# Screening by neutral donors and dielectric enhancement

A neutral donor holds an electron that an electric field can displace. A density $N_0$ of such donors therefore raises the static dielectric constant of the crystal from $\varepsilon$ to a larger value $\varepsilon(N_0)$. This page derives

$$\frac{\varepsilon(N_0)}{\varepsilon}=1+\frac{y}{1-y/3},\qquad y=18\pi N_0a^{*3},$$

and the resulting drop of the donor ionisation energy, and then applies both to a capacitance reading on arsenic-doped silicon.

## Premises and conventions

SI units are used, $e>0$ is the elementary charge, and $\varepsilon$ and $\varepsilon(N_0)$ are relative permittivities.

1. The host is a uniform medium of static dielectric constant $\varepsilon$. The donor electron has an isotropic effective mass $m^*$ and is bound to a fixed charge $+e$.
2. All donors counted in $N_0$ are neutral and in their ground state. There are no free carriers.
3. The donors do not overlap and act on each other as point dipoles. Their positions are statistically isotropic around any one donor.
4. Each donor responds linearly to the mean local field, and all donors carry the same mean moment.
5. The polarisability of each donor keeps its isolated value at every $N_0$ considered.

The effective Bohr radius and the ionisation energy of an isolated donor are

$$a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad E_0=\frac{e^2}{8\pi\varepsilon_0\varepsilon a^*}.$$

The polarisability volume $\alpha$ is defined by $p=4\pi\varepsilon_0\varepsilon\,\alpha F$. Here $F$ is the field acting on the donor inside the host, and $p$ is the moment of the donor's own charges. The polarisation of the host around them is already contained in $\varepsilon$.

## Step 1: polarisability of one donor

Let the field $F$ point along $z$. The electron then has the extra potential energy $eFz$. Measure lengths in $a^*$, with $\rho=r/a^*$, and energies in $2E_0$. The Hamiltonian becomes

$$h=h_0+f\rho\cos\theta,\qquad h_0=-\tfrac12\nabla^2-\frac1\rho,\qquad f=\frac{eFa^*}{2E_0}.$$

The unperturbed ground state is $\psi_0=e^{-\rho}/\sqrt\pi$ with energy $-1/2$. The first-order energy vanishes because $\cos\theta$ averages to zero over a sphere. The first-order wave function $f\psi_1$ therefore satisfies

$$\left(h_0+\tfrac12\right)\psi_1=-\rho\cos\theta\,\psi_0 .$$

Write $\psi_1=G\psi_0$. Since $(h_0+\tfrac12)\psi_0=0$ and $\nabla\psi_0=-\hat{\boldsymbol\rho}\,\psi_0$, the equation reduces to

$$-\tfrac12\nabla^2G+\frac{\partial G}{\partial\rho}=-\rho\cos\theta .$$

Try $G=(A\rho+B\rho^2)\cos\theta$. The first term is harmonic and the second gives $\nabla^2(\rho^2\cos\theta)=4\cos\theta$, so

$$-2B+A+2B\rho=-\rho .$$

Comparing powers of $\rho$ gives $B=-\tfrac12$ and $A=-1$. Hence

$$\psi_1=-\left(\rho+\tfrac12\rho^2\right)\cos\theta\,\psi_0 .$$

The second-order energy is $f^2$ times $\langle\psi_0|\rho\cos\theta|\psi_1\rangle$. The angular average of $\cos^2\theta$ is $1/3$, and the radial moments in $\psi_0$ are $\langle\rho^2\rangle=3$ and $\langle\rho^3\rangle=15/2$. This gives

$$\langle\psi_0|\rho\cos\theta|\psi_1\rangle=-\frac13\left(3+\frac{15}{4}\right)=-\frac94 .$$

Now restore the units, using $2E_0=e^2/(4\pi\varepsilon_0\varepsilon a^*)$:

$$\Delta E=-\frac94\,\frac{e^2F^2a^{*2}}{2E_0}=-\frac94\,4\pi\varepsilon_0\varepsilon\,a^{*3}F^2 .$$

By the Hellmann–Feynman theorem the moment is $p=-\mathrm d\Delta E/\mathrm dF$. Comparison with the definition of $\alpha$ yields

$$\boxed{\alpha=\tfrac92a^{*3}}$$

## Step 2: local field at a donor

Let $E$ be the macroscopic field and $P_d=N_0p$ the dipole density of the donors. Draw a sphere around one donor, large compared with the donor spacing but small compared with the distance over which $E$ and $P_d$ vary. Donors outside the sphere can then be treated as a continuum.

A uniformly polarised sphere carries the surface charge density $P_d\cos\theta$. In the medium $\varepsilon$ this charge produces at the centre the field

$$E_{\rm sphere}=-\frac{1}{4\pi\varepsilon_0\varepsilon}\int P_d\cos^2\theta\,\mathrm d\Omega=-\frac{P_d}{3\varepsilon_0\varepsilon}.$$

The macroscopic field contains this contribution. Removing the continuous sphere leaves $E+P_d/(3\varepsilon_0\varepsilon)$ from everything outside it.

The discrete donors inside the sphere must now be put back. A dipole $p$ at distance $R$ and polar angle $\theta$ contributes a field along $z$ proportional to $(3\cos^2\theta-1)/R^3$. Its average over isotropic directions is zero, and the transverse components vanish on averaging over azimuth. The mean local field is therefore

$$F=E+\frac{P_d}{3\varepsilon_0\varepsilon}.$$

## Step 3: dielectric constant of the doped crystal

Insert $F$ into $P_d=N_0\,4\pi\varepsilon_0\varepsilon\alpha F$ and define $y=4\pi N_0\alpha$:

$$P_d=\varepsilon_0\varepsilon\,y\left(E+\frac{P_d}{3\varepsilon_0\varepsilon}\right)
\quad\Longrightarrow\quad
P_d=\varepsilon_0\varepsilon\,\frac{y}{1-y/3}\,E .$$

The displacement whose sources are the charges on the electrodes is

$$D=\varepsilon_0\varepsilon E+P_d\equiv\varepsilon_0\varepsilon(N_0)E .$$

With $\alpha=\tfrac92a^{*3}$ this gives the result

$$\boxed{\frac{\varepsilon(N_0)}{\varepsilon}=1+\frac{y}{1-y/3}=\frac{1+2y/3}{1-y/3},\qquad y=18\pi N_0a^{*3}}$$

for $0\le y<3$. The ratio diverges as $y$ approaches 3 from below, that is, at the density $N_c$ given by

$$N_c a^{*3}=\frac1{6\pi},\qquad N_c^{1/3}a^*=(6\pi)^{-1/3}.$$

The last number is 0.38. The divergence comes from the local field: the donor polarisation raises the mean local field by $P_d/(3\varepsilon_0\varepsilon)$, which in turn raises the polarisation, and at $y=3$ the linear equation for $P_d$ has no finite solution when $E\ne0$.

## Step 4: ionisation energy

One more premise is needed. Let the electron of a given donor be attracted to its ion through the enhanced dielectric constant at all distances, so that its potential energy is $-e^2/[4\pi\varepsilon_0\varepsilon(N_0)r]$. Keep $m^*$ unchanged and measure the ionisation energy $E_i$ from the band edge. 

Eliminating $a^*$ from $E_0$ gives

$$E_0=\frac{m^*e^4}{2(4\pi\varepsilon_0\varepsilon\hbar)^2}.$$

The ionisation energy thus varies as the inverse square of the dielectric constant:

$$\boxed{E_i=E_0\left[\frac{\varepsilon}{\varepsilon(N_0)}\right]^2=E_0\left(\frac{1-y/3}{1+2y/3}\right)^2}$$

To first order in $y$, the bracket is $1-y/3-2y/3=1-y$, and its square is $1-2y$. The initial fall is therefore linear in the density:

$$E_i\simeq E_0\left(1-36\pi N_0a^{*3}\right).$$

Subtracting this line from the full expression shows what the expansion leaves out:

$$\frac{E_i}{E_0}-(1-2y)=\frac{y^2(21+8y)}{(3+2y)^2}.$$

The right-hand side is positive for $0<y<3$, so the line lies below the full curve. It reaches zero at $y=1/2$, where $N_0^{1/3}a^*$ is 0.207. The full $E_i$ tends to zero only as $y\to3$. The zero of the straight line is thus not the density at which $\varepsilon(N_0)$ diverges.

$N_0^{1/3}a^*$ is the variable against which the plot shows $E_i/E_0$, from the full expression and from the law linear in $N_0$. The two curves start together and then separate, the linear law falling faster. Where the linear law reaches zero, the full expression still gives 0.39 of $E_0$.

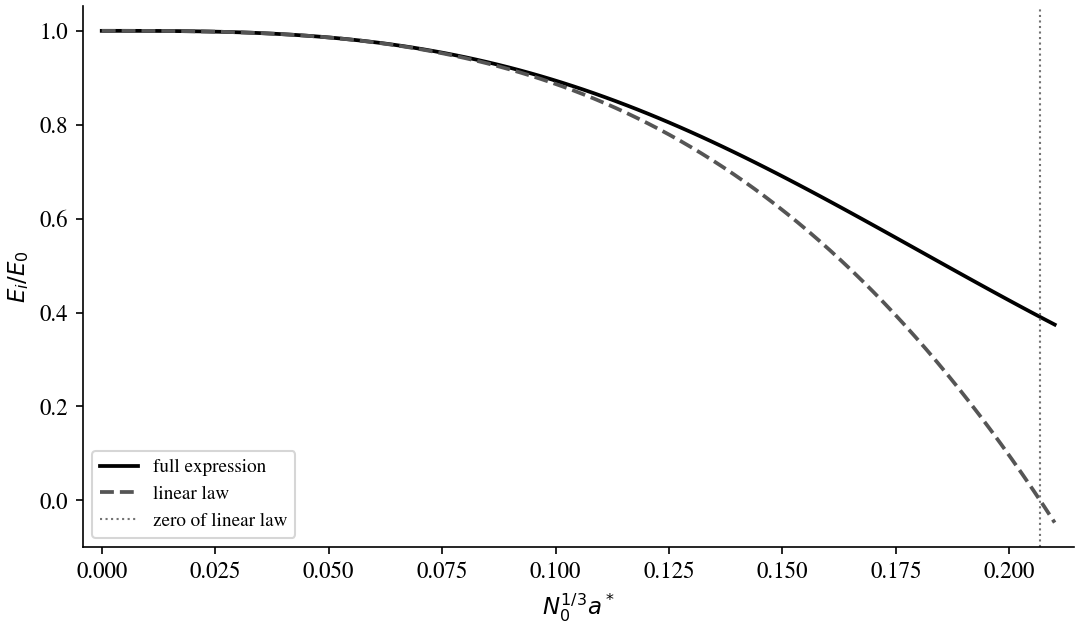

## Illustration: a capacitance reading on Si:As

Consider a made-up reading on a plate of arsenic-doped silicon that fills a parallel-plate capacitor. The electrodes block current, and edge fields and depletion layers are left out of the model. The frequency is low enough for the static response to apply.

| Quantity | Value |
|---|---|
| Plate area $S$ | 25 mm² |
| Plate thickness $d$ | 0.25 mm |
| Neutral donor density $N_0$ | 5 × 10¹⁷ cm⁻³ |
| Capacitance $C$ | 11.5 pF |

For the host, take the compiled static dielectric constant $\varepsilon$ = 11.7 (300 K; Ioffe Institute). The model adopts this value also at the temperature of the reading, at which premise 2 holds.

**Dielectric constant.** From $C=\varepsilon_0\varepsilon(N_0)S/d$, the doped plate has $\varepsilon(N_0)$ = 13.0. The enhancement ratio is

$$\kappa=\frac{\varepsilon(N_0)}{\varepsilon}=\frac{Cd}{\varepsilon_0\varepsilon S},$$

with the value 1.11.

**Donor radius.** Solving the result of Step 3 for $y$ gives

$$y=\frac{3(\kappa-1)}{\kappa+2},\qquad a^*=\left(\frac{y}{18\pi N_0}\right)^{1/3}.$$

The reading corresponds to $y$ = 0.106 and $a^*$ = 1.55 nm. With this radius the model's dielectric constant diverges at $N_c=1/(6\pi a^{*3})$ = 1.41 × 10¹⁹ cm⁻³.

**Ionisation energy.** The same radius gives $E_0$ = 39.6 meV for an isolated donor of the model. At the density of the plate, the full expression $E_0/\kappa^2$ gives

$E_i$ = **32.1 meV**,

while the linear law gives 31.2 meV. The linear value is the lower of the two, as the difference formula in Step 4 requires.